\section*{Field-lowered activation of trap capture: limits and scaling}

\subsection*{Model}

An electron passes from a single occupied electrode level into an empty oxide trap at depth $x$. A uniform field $F\ge 0$ lowers its energy at the trap by $qFx$, with $q>0$ the elementary charge. Capture therefore releases $D=D_0+qFx$ to the lattice, where $D_0$ is the zero-field release.

The lattice is one classical dimensionless coordinate $y$, in equilibrium at temperature $T$ before capture. With linear coupling, the energies before and after capture are parabolas of equal curvature,
\begin{equation}
U_i=E_r y^2,\qquad U_f=E_r(y-1)^2-D,
\end{equation}
where $E_r$ is the reorganisation energy. The tunnelling matrix element $V$ is independent of $y$, $F$, $T$ and $E_r$, and weak enough for the golden rule. All limits are taken within these premises.

\medskip\noindent\textbf{Predict.} How high above the initial minimum do the parabolas cross?

\medskip
The gap $U_f-U_i=E_r-D-2E_r y$ vanishes at $y^*=(E_r-D)/(2E_r)$, so the barrier is
\begin{equation}
E_a=U_i(y^*)=\frac{(E_r-D_0-qFx)^2}{4E_r}.
\label{eq:barrier}
\end{equation}
The capture rate is $r=(2\pi/\hbar)|V|^2\langle\delta(U_f-U_i)\rangle$. The thermal density of $y$ is $\sqrt{E_r/(\pi k_BT)}\,e^{-U_i/k_BT}$, and the delta function contributes $1/(2E_r)$, giving
\begin{equation}
r=\frac{|V|^2}{\hbar}\sqrt{\frac{\pi}{E_rk_BT}}\;e^{-E_a/k_BT}.
\label{eq:rate}
\end{equation}

All numbers belong to a model trap in SiO$_2$ with $x=2$~nm, $F=5$~MV/cm and $T=300$~K, and with assumed values $E_r=2.5$~eV and $D_0=0.5$~eV.

\subsection*{Dimensional analysis}

\noindent\textbf{Predict.} How many dimensionless groups control the exponent?

\medskip
The energies $E_r$, $D_0$, $qFx$ and $k_BT$ form three ratios. Since $D_0$ and $qFx$ enter through their sum, two remain, $d=D/E_r$ and $\lambda=E_r/k_BT$:
\begin{equation}
\frac{\hbar k_BT}{|V|^2}\,r=\sqrt{\frac{\pi}{\lambda}}\,\exp\!\left[-\frac{\lambda}{4}(1-d)^2\right].
\end{equation}
Here $d=0.600$ and $\lambda=96.7$. The field lowers the barrier from 0.400~eV to 0.100~eV and raises the rate by 5.04 decades.

\subsection*{Field}

\noindent\textbf{Predict.} Does the rate keep rising with field?

\medskip
For $D_0<E_r$, Eq.~\eqref{eq:barrier} becomes
\begin{equation}
\frac{E_a}{k_BT}=\left(\frac{F-F_0}{W}\right)^2,\qquad
F_0=\frac{E_r-D_0}{qx},\qquad
W=\frac{2\sqrt{E_rk_BT}}{qx}.
\end{equation}
The rate is thus a Gaussian in $F$, peaking where the activation vanishes, at $F_0=10$~MV/cm, with width $W=2.54$~MV/cm. Expanding the square gives
\begin{equation}
\ln\frac{r(F)}{r(0)}=\gamma F-\frac{F^2}{W^2},\qquad
\gamma=\frac{2F_0}{W^2}=\frac{qx(E_r-D_0)}{2E_rk_BT}.
\end{equation}
In this setting $1/\gamma=0.323$~MV/cm, so $1/\gamma<W<F_0$, and four regimes follow.

\begin{itemize}
\item For $F\ll1/\gamma$ the response is linear: $r/r(0)=1+\gamma F$, with leading correction $(\gamma^2/2-1/W^2)F^2$.
\item For $F\ll W$ it is exponential: $r/r(0)=e^{\gamma F}(1-F^2/W^2+\dots)$.
\item For $|F-F_0|<W$ the barrier is below $k_BT$. Near the peak, $r/r(F_0)=1-(F-F_0)^2/W^2+\dots$
\item For $F\gg F_0$ the barrier grows as $(qFx)^2/(4E_r)$, with relative correction $-2F_0/F$. Beyond $F_0$ the crossing lies at $y^*<0$ and recedes from the initial minimum, so capture from the single level slows down.
\end{itemize}

The working field lies above $W$ but below $F_0-W=7.46$~MV/cm, between the second and third regimes.

\medskip\noindent\textbf{Predict.} Does a straight-line extrapolation of $\ln r$ against $F$ give too high or too low a rate?

\medskip
Because $\ln r$ is a downward parabola, its tangent at any field $F_1$ overestimates the rate by the factor $\exp[(F-F_1)^2/W^2]$. The projected capture time $1/r$ is therefore too short. Between zero field and the working field, in either direction, the factor is 47.9.

The field $F$ is varied in the figure, which shows $r(F)/r(0)$ on a logarithmic axis at fixed $x=2$~nm, $T=300$~K, $E_r=2.5$~eV and $D_0=0.5$~eV. The full rate peaks at $F_0=10$~MV/cm and then falls, while its tangents at zero field and at the working field of 5~MV/cm keep rising. Each tangent lies above the full rate, by a factor that grows with the distance from its point of contact.

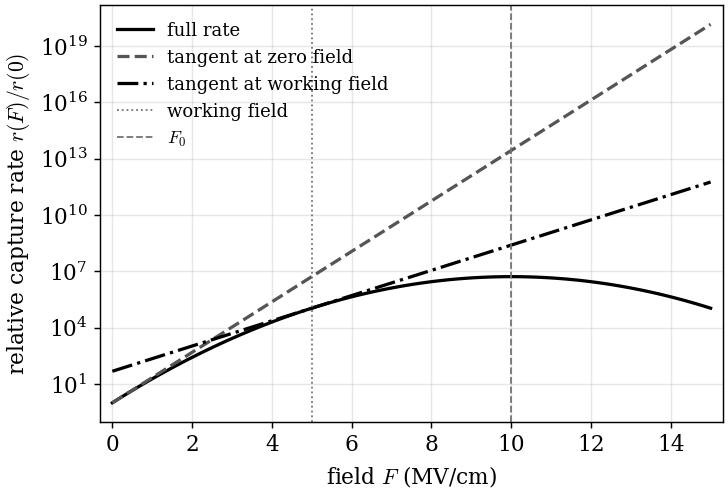

\subsection*{Temperature}

\noindent\textbf{Predict.} Does heating accelerate capture at $F=F_0$?

\medskip
Including the prefactor of Eq.~\eqref{eq:rate}, the Arrhenius slope is
\begin{equation}
E_{\mathrm{app}}=-\frac{\partial\ln r}{\partial(1/k_BT)}=E_a-\frac{k_BT}{2}.
\end{equation}
For $k_BT\ll E_a$ it approaches $E_a$, with relative correction $-k_BT/(2E_a)$. For $k_BT\gg E_a$,
\begin{equation}
r\propto T^{-1/2}\left(1-\frac{E_a}{k_BT}+\dots\right).
\end{equation}
The crossover is the rate maximum at $k_BT=2E_a$. At $F_0$ the barrier is zero, so heating slows capture. At the working field $E_a/k_BT=3.87$ and $E_{\mathrm{app}}=0.0871$~eV, so heating accelerates it.

\subsection*{Reorganisation energy}

\noindent\textbf{Predict.} At fixed $D>0$, does the barrier determine $E_r$?

\medskip
Multiplying out Eq.~\eqref{eq:barrier} gives
\begin{equation}
E_a=\frac{E_r}{4}-\frac{D}{2}+\frac{D^2}{4E_r}.
\end{equation}
The first term dominates for $E_r\gg D$ and the last for $E_r\ll D$; in both limits the leading correction is $-D/2$. The crossover is the zero of the barrier at $E_r=D$. Replacing $E_r$ by $D^2/E_r$ exchanges the outer terms, so each positive barrier corresponds to two reorganisation energies. The partner of 2.5~eV is 0.900~eV.

\subsection*{Depth}

Both $F_0$ and $W$ scale as $1/x$, while $\gamma\propto x$. Now let $E_r$ and $D_0<E_r$ be the same at all depths, and let $|V|^2\propto e^{-2\kappa x}$ with an assumed field-independent $\kappa=6$~nm$^{-1}$.

\medskip\noindent\textbf{Predict.} Can a deeper trap capture faster?

\medskip
At fixed $F>0$, Eq.~\eqref{eq:rate} gives
\begin{equation}
\ln\frac{r(x)}{r(x=0)}=2\kappa\left(\frac{F}{F_c}-1\right)x-\frac{x^2}{\ell^2},
\end{equation}
where
\begin{equation}
F_c=\frac{4\kappa E_rk_BT}{q(E_r-D_0)},\qquad
\ell=\frac{2\sqrt{E_rk_BT}}{qF}.
\end{equation}
The two terms have equal magnitude at $x_c=2\kappa\ell^2|F/F_c-1|$. For $x\ll x_c$ the linear term leads, with a relative correction of magnitude $x/x_c$; for $x\gg x_c$ the quadratic term leads, with one of magnitude $x_c/x$.

For $F>F_c$, barrier lowering initially outweighs tunnelling decay, and the rate peaks at depth $x_c/2$. Here $F_c=7.76$~MV/cm exceeds the working field, so the rate falls monotonically with depth. With $\ell=1.02$~nm, the crossover is $x_c=4.41$~nm, and the trap at 2~nm lies on its shallow side.